# Optimum line pressure for delivered F density: dilute F in N₂

## Problem

A remote source feeds F atoms, dilute in N₂, through a round line into a chamber. Line and chamber share one pressure $p$, which a throttle valve sets. Molar flow, temperature and source dissociation stay fixed as $p$ changes.

| Quantity | Symbol | Value |
|---|---|---|
| Gas temperature | $T$ | 300 K |
| Total molar flow | $\dot N$ | 8 × 10⁻⁴ mol/s |
| Line inner diameter | $d$ | 2 cm |
| Line length | $L$ | 2 m |
| F mole fraction at source exit | $x_0$ | 5 × 10⁻⁴ |
| F atom mass | $m$ | 19 amu |
| Wall loss probability per collision (assumed) | $\gamma$ | 2 × 10⁻⁵ |
| Three-body coefficient (assumed) | $k_3$ | 5 × 10⁻³⁴ cm⁶/s |
| F diffusion coefficient in N₂ at 1 Torr (assumed) | $D_1$ | 200 cm²/s |

Find the pressure that maximises the F density at the line outlet, and the surviving fraction there, for

1. wall loss alone,
2. volume loss alone,
3. both together.

**Premises**

- Ideal gas, plug flow, no axial diffusion.
- $\gamma$, $k_3$ and $x_0$ do not depend on $p$.
- Wall loss is reaction-limited: the density is taken as uniform over the cross-section. Step 6 checks this.
- Volume loss is F + F + N₂ → F₂ + N₂. Convention: $k_3 n^2 M$ counts events, and each event removes two atoms. $n$ is the F density, $M$ the N₂ density.
- $M$ is set equal to the total gas density, and $\dot N$ is constant along the line. Two atoms form one molecule, so recombination changes $\dot N$ by at most the fraction $x_0/2$ = 2.50 × 10⁻⁴.

## Solution

### 1. How pressure enters

Total density and initial F density:

$$M=\frac{p}{k_BT},\qquad n_0=\frac{x_0\,p}{k_BT}.$$

The volume flow is $\dot N RT/p$. With line volume $V=\pi d^2L/4$ = 6.28 × 10⁻⁴ m³, the transit time is

$$t=\frac{pV}{\dot N RT}.$$

All three quantities are proportional to $p$. Raising $p$ supplies more atoms per volume, but gives them more time to be lost.

With $s$ the surviving fraction, the delivered density is $n_L=n_0 s$.

### 2. Wall loss alone

The flux to the wall is $\gamma n\bar v/4$, and the wall area per volume is $4/d$. Hence

$$\frac{dn}{dt}=-k_w n,\qquad k_w=\frac{\gamma\bar v}{d},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}.$$

Numbers: $\bar v$ = 578 m/s and $k_w$ = 0.578 s⁻¹.

Since $k_w$ is independent of $p$ and $t\propto p$,

$$n_L=\frac{x_0p}{k_BT}\,e^{-p/p_w},\qquad p_w=\frac{\dot N RT}{k_wV}.$$

The derivative has the sign of $1-p/p_w$. The maximum is at $p=p_w$, where $s=1/e$.

Units: (mol/s)(J/mol)/(s⁻¹ m³) = J/m³ = Pa. With $RT$ = 2490 J/mol,

$p_w$ = 5490 Pa = **41.2 Torr**.

### 3. Volume loss alone

$$\frac{dn}{dt}=-2k_3Mn^2\quad\Rightarrow\quad s=\frac{1}{1+2k_3Mn_0t}.$$

The product $Mn_0t$ is proportional to $p^3$. Define $p_v$ as the pressure at which $2k_3Mn_0t=1/2$:

$$s=\frac{1}{1+\tfrac12(p/p_v)^3},\qquad p_v^3=\frac{(k_BT)^2\,\dot N RT}{4k_3x_0V}.$$

Then

$$\frac{d}{dp}\left[\frac{p}{1+\tfrac12(p/p_v)^3}\right]=\frac{1-(p/p_v)^3}{\left[1+\tfrac12(p/p_v)^3\right]^2}.$$

The maximum is at $p=p_v$, where $s=1/(1+\tfrac12)=2/3$.

Units: J²(J/s)/(m⁶ s⁻¹ m³) = (J/m³)³ = Pa³. With $k_BT$ = 4.14 × 10⁻²¹ J and $k_3$ = 5.00 × 10⁻⁴⁶ m⁶/s,

$p_v$ = 3790 Pa = **28.4 Torr**.

### 4. Both losses

$$\frac{dn}{dt}=-k_wn-2k_3Mn^2.$$

Put $w=1/n$. The equation becomes linear, $dw/dt=k_ww+2k_3M$, and integrates to

$$s=\frac{e^{-k_wt}}{1+\dfrac{2k_3Mn_0}{k_w}\left(1-e^{-k_wt}\right)}.$$

Use the dimensionless pressure $y=p/p_w=k_wt$. From step 3, $2k_3Mn_0t=\tfrac12(p/p_v)^3$, so

$$\frac{2k_3Mn_0}{k_w}=g\,y^2,\qquad g=\frac12\left(\frac{p_w}{p_v}\right)^3,$$

$$n_L=\frac{x_0p_w}{k_BT}\,\frac{y\,e^{-y}}{1+g\,y^2(1-e^{-y})}.$$

Set the derivative of $\ln n_L$ to zero:

$$\frac1y-1-\frac{g\left[2y(1-e^{-y})+y^2e^{-y}\right]}{1+gy^2(1-e^{-y})}=0.$$

Multiply by $y\,[1+gy^2(1-e^{-y})]$ and collect terms:

$$\boxed{\,1-y=g\,y^2\left(1+y-e^{-y}\right)\,}$$

For $y>0$ the left side falls and the right side rises from zero. There is one root, between 0 and 1, and it is the maximum.

Limits:

- $g\to0$ gives $y=1$, hence $p=p_w$.
- $g\to\infty$ gives $y\to0$ and $1=2gy^3$, hence $p=p_v$.

Numbers: $g$ = 1.52, and the root is $y$ = 0.551. The optimum pressure is

$p^*=y\,p_w$ = 3020 Pa = **22.7 Torr**.

The transit time there is $t$ = 0.952 s, and the surviving fraction is $s$ = 0.482.

### 5. Delivered densities

Each row uses $n_L=s\,x_0p/(k_BT)$ at its own optimum. Units: Pa/J = m⁻³, converted to cm⁻³.

| Loss included | Optimum $p$ (Torr) | $s$ | $n_L$ (cm⁻³) |
|---|---|---|---|
| Wall | 41.2 | $1/e$ = 0.368 | 2.44 × 10¹⁴ |
| Volume | 28.4 | $2/3$ | 3.05 × 10¹⁴ |
| Both | 22.7 | 0.482 | 1.76 × 10¹⁴ |

For this model line the combined optimum lies below both single-loss optima. Its surviving fraction lies between $1/e$ and $2/3$.

Setting the valve to $p_w$ while both losses act delivers 1.24 × 10¹⁴ cm⁻³, which is 70.6 % of the density at $p^*$.

With both losses the delivered density peaks at a lower pressure, and at a lower value, than with either loss alone. The curves show $n_L$ against $p$ for the three cases, with $T$ = 300 K, $\dot N$ = 8 × 10⁻⁴ mol/s, $x_0$ = 5 × 10⁻⁴ and the line dimensions, $\gamma$ and $k_3$ held at their values in the problem. Vertical lines mark the three optimum pressures.

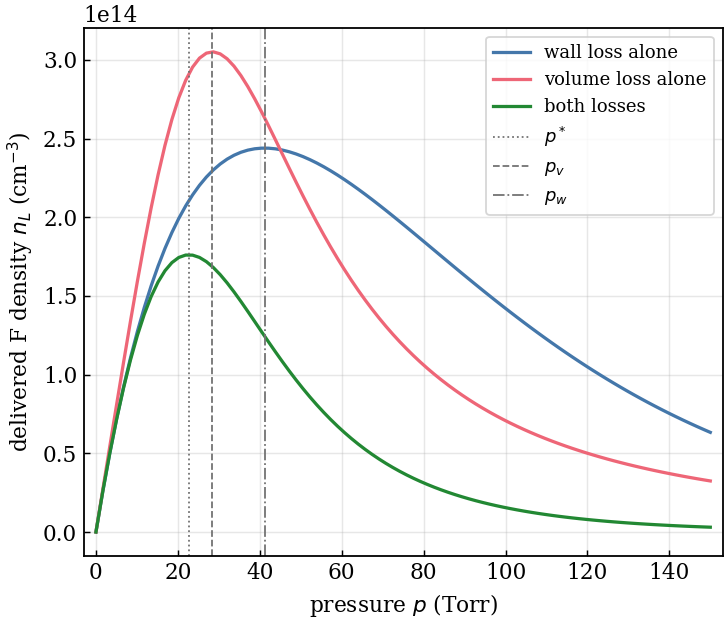

The optimum concerns density, not atom flow. The delivered flow is $x_0\dot N s$, and $s$ falls steadily as $p$ rises, so the flow has no maximum at a finite positive pressure.

### 6. Check of the reaction-limited premise

Wall loss drains a nearly uniform cross-section evenly, so the radial profile that feeds the wall is a parabola. Let the density drop from axis to wall be $\Delta n$. The slope at the wall has magnitude $2\Delta n/(d/2)=4\Delta n/d$. Equating diffusive and reactive flux,

$$D\,\frac{4\Delta n}{d}=\frac{\gamma\bar v}{4}\,n_{\rm wall}\quad\Rightarrow\quad\frac{\Delta n}{n_{\rm wall}}=\frac{\gamma\bar v d}{16D},\qquad D=D_1\,\frac{1\ \text{Torr}}{p}.$$

The ratio grows with $p$, so $p_w$ is the most demanding of the three pressures. There $D$ = 4.85 cm²/s and $\Delta n/n_{\rm wall}$ = 0.0298. This is below one twentieth, which supports the uniform density used in steps 2 to 4.

**Answer.** Wall loss alone: 41.2 Torr at survival $1/e$. Volume loss alone: 28.4 Torr at survival $2/3$. Both: 22.7 Torr at survival 0.482. The values belong to the model line with the assumed $\gamma$ and $k_3$.